## Setting up the front

I take $z$ into the liquid, with a planar front advancing towards $+z$ at speed $V$. My premises are $k<1$, steady growth, diffusion without flow in a deep melt, equal molar volumes, local equilibrium at the front (no trapping), and a uniform liquid gradient $G_L=dT/dz$. $C$ is an atomic fraction, with $C_0$ far from the front.

Solving $DC''+VC'=0$ with solid composition $C_0$ gives

$$C=C_0\left[1+\frac{1-k}{k}e^{-Vz/D}\right].$$

The liquidus is $T_m-|m|C$, so its gradient at the front is $V|m|C_0(1-k)/(kD)$. The liquidus profile is concave in $z$ and meets $T$ at the front. Hence no liquid is supercooled exactly when

$$\frac{G_L}{V}\ge\frac{|m|C_0(1-k)}{kD}.$$

## Dimensionless form

The slope $m$ is not independent of $k$. For dilute ideal phases, solvent equilibrium reads $\ln[(1-kC)/(1-C)]=(L/R)(1/T-1/T_m)$, with $L$ the molar heat of fusion. To first order, $|m|=A(1-k)$ with $A=RT_m^2/L$. This requires $C_0/k\ll1$.

The threshold then links two groups, $G_LD/(VAC_0)$ and $k$. For $G_L>0$ I define

$$\Delta T_0=AC_0\frac{(1-k)^2}{k},\qquad u=\frac{V\Delta T_0}{G_LD}.$$

The criterion is $u\le1$. With $x=zG_L/\Delta T_0$, the supercooling is $\Delta T_0(1-e^{-ux}-x)$.

## Regimes

**Small $u$** (small $V$, $C_0$; large $D$, $G_L$; $k\to1$). The front is stable against constitutional supercooling by a gradient margin $G_L(1-u)$.

**Just above threshold**, $u=1+\eta$. The supercooled layer ends at $x_*$, where $u=-\ln(1-x_*)/x_*=1+x_*/2+x_*^2/3+\dots$. Inverting, $x_*=2\eta-\tfrac83\eta^2+\dots$.

The maximum supercooling lies at $e^{-ux}=1/u$:

$$\frac{\Delta T_{\max}}{\Delta T_0}=1-\frac{1+\ln u}{u}=\frac{\eta^2}{2}-\frac{5\eta^3}{6}+\dots$$

**Large $u$** (the opposite limits). Here $x_*\simeq1-e^{-u}$, so the layer thickness tends to $\Delta T_0/G_L$, independent of $V$. The leading forms $2\eta$ and $1$ cross at $u=3/2$.

The crossover between these two leading forms is plotted against $\eta=u-1$, together with the full solution for the scaled layer thickness $x_*$. The full curve stays below both forms and passes smoothly from one to the other. At their crossing it reaches only 0.58, where both forms give 1.

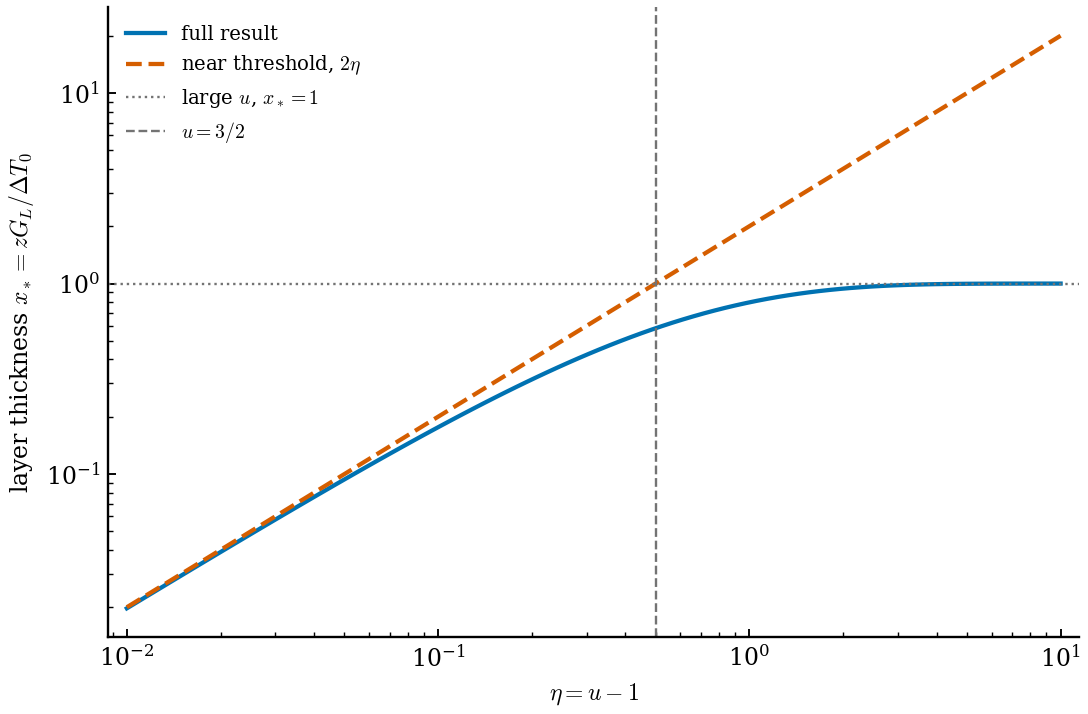

**Partition coefficient.** For $C_0\ll k\ll1$, $\Delta T_0/(AC_0)=1/k-2+k$. For $\epsilon=1-k\ll1$ it is $\epsilon^2+\epsilon^3+\dots$.

## Numbers for Si with Sb

I use a model melt with 0.1 at.% Sb and $V$ = 0.1 m/s. The assumed parameters are $k$ = 0.02, $A$ = 400 K, $D$ = 10⁻⁸ m²/s and $G_L$ = 10⁷ K/m. The liquid at the front holds 5 at.% Sb.

These give $\Delta T_0$ = 19.2 K and $u$ = 19.2, so the model front is constitutionally supercooled. The layer is 1920 nm thick, with a maximum supercooling of 15.3 K.

Changing one parameter at a time, I reach $u=1$ at:

| Parameter | Threshold | Supercooled side |
|---|---|---|
| $G_L$ | 1.92 × 10⁸ K/m | below |
| $V$ | 0.00521 m/s | above |
| $C_0$ | 0.00521 at.% | above |
| $D$ | 1.92 × 10⁻⁷ m²/s | below |
| $k$ | 0.234 | below |

The crossover to the speed-independent layer thickness lies at $V$ = 0.00781 m/s, below the set speed.